# Superweak orthogonality: the pair energy of H₂ from penalised calculations

## The constrained pair equation

The process gas H₂, with its nuclei fixed at their equilibrium separation, has one doubly occupied Hartree–Fock orbital $\varphi$. Its second-order correlation energy is therefore the energy $\varepsilon$ of a single electron pair. We infer $\varepsilon$ from calculations in which a penalty replaces a constraint on the pair function.

We use atomic units, with energies in hartree ($E_\mathrm h$). Functions are real, $\varphi$ is normalised, and pair functions are symmetric in the two electron positions. Let $f$ be the Fock operator, $p=|\varphi\rangle\langle\varphi|$ the projector on the occupied orbital, and $q=1-p$. A subscript on an operator names the electron it acts on. There are two premises:

1. $f\varphi=e\varphi$, so $f$ commutes with $p$. We write $h=f-e$, so that $h\varphi=0$.
2. On functions orthogonal to $\varphi$, the spectrum of $h$ lies above a positive gap.

Put $\Phi=\varphi(1)\varphi(2)$, $g=1/r_{12}$, $A=h_1+h_2$ and $Q=q_1q_2$. The first-order pair function $\tau_0$ and the pair energy are defined by

$$A\tau_0=-Qg\Phi,\qquad Q\tau_0=\tau_0,\qquad \varepsilon=\langle\tau_0|g|\Phi\rangle. \tag{1}$$

The constraint $Q\tau_0=\tau_0$ is called strong orthogonality: neither electron has a component along $\varphi$. By premise 2, $\tau_0$ minimises

$$\mathcal E[\tau]=\langle Q\tau|A|Q\tau\rangle+2\langle Q\tau|g|\Phi\rangle, \tag{2}$$

and the minimum is $\varepsilon$. Suppose $\tau$ is expanded in Gaussian geminals, which are products of one-electron Gaussians with a factor $\exp(-\gamma r_{12}^2)$. The projectors in (2) then bring in integrations over further electrons: $\langle\tau|p_1g|\Phi\rangle$, for instance, runs over three.

## Replacing the constraint by a penalty

The superweak-orthogonality functional drops $Q$ from both terms, including the source term, and adds a penalty of strength $\eta>0$:

$$\mathcal F[\tau]=\langle\tau|A+\eta(p_1+p_2)|\tau\rangle+2\langle\tau|g|\Phi\rangle. \tag{3}$$

The penalty needs overlap integrals with $\varphi$, but no matrix element contains the product of a projector with $f$ or $g$. Varying $\tau$ over all pair functions gives

$$[A+\eta(p_1+p_2)]\,\tau_\eta=-g\Phi.$$

The projectors $p_1p_2$, $p_1q_2$, $q_1p_2$ and $Q$ sum to one and, by premise 1, commute with $A$. The equation thus splits into four independent blocks, in which the operator is $2\eta$, $h_2+\eta$, $h_1+\eta$ and $A$. Each is positive, so $\tau_\eta$ is the minimiser.

To split the source, define the potential of one electron's charge cloud, $v(\mathbf r)=\int\varphi(\mathbf r')^2/|\mathbf r-\mathbf r'|\,d^3r'$. Since $p_1g\Phi=\varphi(1)v(2)\varphi(2)$,

$$g\Phi=J\Phi+\varphi(1)s(2)+s(1)\varphi(2)+Qg\Phi.$$

Here $J=\langle\varphi|v|\varphi\rangle$ is the Coulomb integral, and $s=(v-J)\varphi$ is orthogonal to $\varphi$. Its squared norm $S=\langle s|s\rangle$ is the variance of $v$ in the orbital. Solving block by block, with $u=(h+\eta)^{-1}s$, gives

$$\tau_\eta=\tau_0-\frac{J}{2\eta}\Phi-\varphi(1)u(2)-u(1)\varphi(2). \tag{4}$$

The minimum of (3) equals $\langle\tau_\eta|g|\Phi\rangle$, which is

$$F(\eta)=\varepsilon-\frac{J^2}{2\eta}-2\langle s|(h+\eta)^{-1}|s\rangle. \tag{5}$$

Because $h$ is positive on functions orthogonal to $\varphi$, the contamination of the pair function and the lowering of the functional obey

$$\|\tau_\eta-\tau_0\|\le\frac{\sqrt{J^2/4+2S}}{\eta},\qquad 0<\varepsilon-F(\eta)\le\frac{J^2/2+2S}{\eta}. \tag{6}$$

As $\eta\to\infty$, $\eta u\to s$, so the ratio of each quantity to its upper bound tends to one. Both decay as $1/\eta$.

## Recovery by projection

$Q$ annihilates the last three terms of (4). Hence **$Q\tau_\eta=\tau_0$ for every $\eta>0$**.

A finite geminal expansion yields a trial function $\tau=\tau_\eta+\xi$ with an error $\xi$. The excess $\mathcal F[\tau]-F(\eta)=\langle\xi|A+\eta(p_1+p_2)|\xi\rangle$ is a sum of four non-negative block terms. The term from the $Q$ block equals $\mathcal E[\tau]-\varepsilon$, so

$$0\le\mathcal E[\tau]-\varepsilon=\langle Q\xi|A|Q\xi\rangle\le\mathcal F[\tau]-F(\eta). \tag{7}$$

One can therefore iterate with (3) and evaluate the projected integrals of (2) once, at the end. The resulting energy error does not exceed the error left in the minimisation.

## The inverse problem

The following data are made for this exercise and rounded. They stand for three converged minimisations of (3) for H₂, recorded without projection.

| Run $k$ | $\eta_k$ ($E_\mathrm h$) | $F_k=F(\eta_k)$ ($E_\mathrm h$) |
|---|---|---|
| 1 | 1 | −0.27784 |
| 2 | 4 | −0.10007 |
| 3 | 16 | −0.05133 |

Run 1 also reports the overlap $c=\langle\Phi|\tau_\eta\rangle$ as −0.32915. We assume independent errors, with a standard uncertainty $\sigma_F$ of 0.00001 $E_\mathrm h$ for each energy and $\sigma_c$ of 0.00001 for the overlap.

As a model, assume that $s$ has a single excitation energy, $hs=\Delta s$. The task is to find $J$, $\Delta$, $S$ and $\varepsilon$. The results belong to this model and these data.

**Step 1: the Coulomb integral.** Equation (4) gives $c=-J/(2\eta_1)$, so $J=-2\eta_1c$, which is 0.65830 $E_\mathrm h$.

**Step 2: remove its contribution.** With $x_k=\eta_k+\Delta$, equation (5) becomes

$$G_k\equiv F_k+\frac{J^2}{2\eta_k}=\varepsilon-\frac{2S}{x_k}. \tag{8}$$

The three values are -0.061161, -0.045900 and -0.037788 $E_\mathrm h$.

**Step 3: eliminate $\varepsilon$ and $S$.** The slopes between runs are

$$m_{kl}=\frac{G_l-G_k}{\eta_l-\eta_k}=\frac{2S}{x_kx_l}.$$

Their ratio $\rho=m_{12}/m_{23}=x_3/x_1$ is 7.524. Solving for $\Delta$ and substituting back gives

$$\Delta=\frac{\eta_3-\rho\,\eta_1}{\rho-1},\qquad S=\tfrac12m_{12}x_1x_2,\qquad \varepsilon=G_3+m_{23}x_2. \tag{9}$$

The data satisfy $1<\rho<\eta_3/\eta_1$, so $\Delta$ is positive, as premise 2 requires.

## How errors in the data carry through

To first order in the errors, (8) gives

$$\delta G_k=\delta F_k+\frac{J}{\eta_k}\delta J=\delta\varepsilon-2\,\delta S\,y_k+2S\,\delta\Delta\,y_k^2,\qquad y_k=\frac1{x_k}.$$

The right side is a quadratic in $y$ with known values at three points. Let $l$ and $m$ denote the two runs other than $k$. Lagrange interpolation writes this quadratic as $\sum_k\delta G_k\,w_k(1-x_ly)(1-x_my)$, where

$$w_k=\frac{x_k^2}{(\eta_k-\eta_l)(\eta_k-\eta_m)}.$$

Comparing powers of $y$ yields

$$\delta\varepsilon=\sum_kw_k\,\delta G_k,\qquad \delta S=\sum_k\frac{w_k(x_l+x_m)}{2}\,\delta G_k,\qquad \delta\Delta=\sum_k\frac{w_kx_lx_m}{2S}\,\delta G_k. \tag{10}$$

The weights $w_k$ are 0.117, −0.780 and 1.66, so the run with the largest penalty has the most influence on $\varepsilon$.

Each sum in (10) has the form $\sum_ka_k\,\delta G_k$. The errors $\delta F_k$ are independent, whereas $\delta J$ is shared by all three runs and has uncertainty $\sigma_J=2\eta_1\sigma_c$. The variance of each parameter is therefore

$$\sigma^2=\sigma_F^2\sum_ka_k^2+\Big(J\sigma_J\sum_k\frac{a_k}{\eta_k}\Big)^2.$$

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $J$ ($E_\mathrm h$) | 0.65830 | 0.00002 |
| $\Delta$ ($E_\mathrm h$) | 1.299 | 0.006 |
| $S$ ($E_\mathrm h^2$) | 0.03099 | 0.00010 |
| $\varepsilon$ ($E_\mathrm h$) | -0.034205 | 0.000018 |

The raw minimum $F_3$ lies 0.0171 $E_\mathrm h$ below the inferred pair energy, which is 50% of $|\varepsilon|$. Bringing the bound (6) on this lowering down to the uncertainty of $\varepsilon$ takes a penalty of 1.5 × 10⁴ $E_\mathrm h$. Projection removes the lowering at any positive penalty.

How close does an unprojected minimum come to the pair energy at a given penalty? The plot shows $F(\eta)$ and $G(\eta)=F(\eta)+J^2/(2\eta)$ in the single-excitation model, with $J$, $\Delta$, $S$ and $\varepsilon$ fixed at the values inferred from the three marked runs. Both curves approach $\varepsilon$ from below, with a distance that falls as $1/\eta$ at large penalty, and the gap between them, the Coulomb term $J^2/(2\eta)$, accounts for most of the lowering.

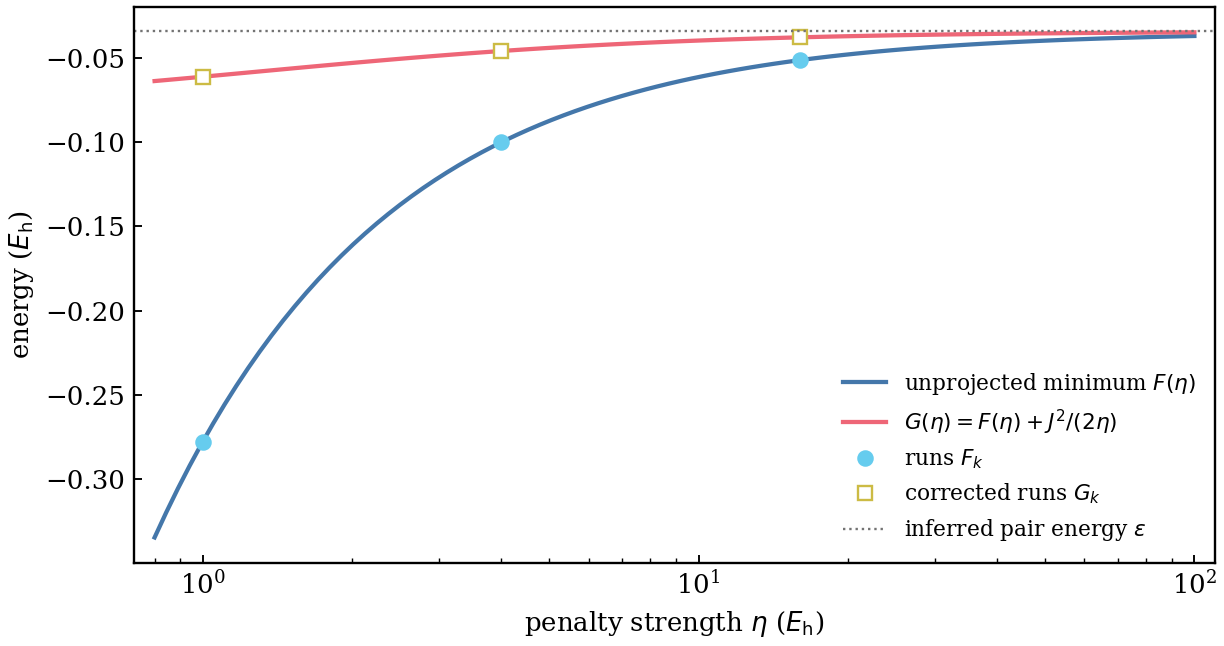

## The error of the model

Now drop the assumption of a single excitation energy, take error-free data, and call the energy from (9) $\varepsilon_\mathrm{fit}$. Interpolating the functions $1$ and $y$ and setting $y=0$ shows that $\sum_kw_k=1$ and $\sum_kw_k/x_k=0$. Hence $\varepsilon_\mathrm{fit}=\sum_kw_kG_k$.

Insert the general form (5) and use the partial-fraction identity

$$\sum_k\frac{w_k}{\omega+\eta_k}=\frac{(\omega-\Delta)^2}{\prod_k(\omega+\eta_k)}$$

for each excitation energy $\omega$ in the spectrum of $h$. The result is

$$\varepsilon_\mathrm{fit}-\varepsilon=-2\Big\langle s\Big|(h-\Delta)^2\prod_k(h+\eta_k)^{-1}\Big|s\Big\rangle\le0. \tag{11}$$

Any spread of excitation energies in $s$ thus pushes the fitted energy down. Under premises 1 and 2, equations (7) and (11) bracket the pair energy:

$$\varepsilon_\mathrm{fit}\le\varepsilon\le\mathcal E[\tau].$$

The lower end comes from three converged unprojected runs, and errors in their data shift it according to (10). The upper end comes from one final projection and closes on $\varepsilon$ as the minimisation converges, for any $\eta>0$.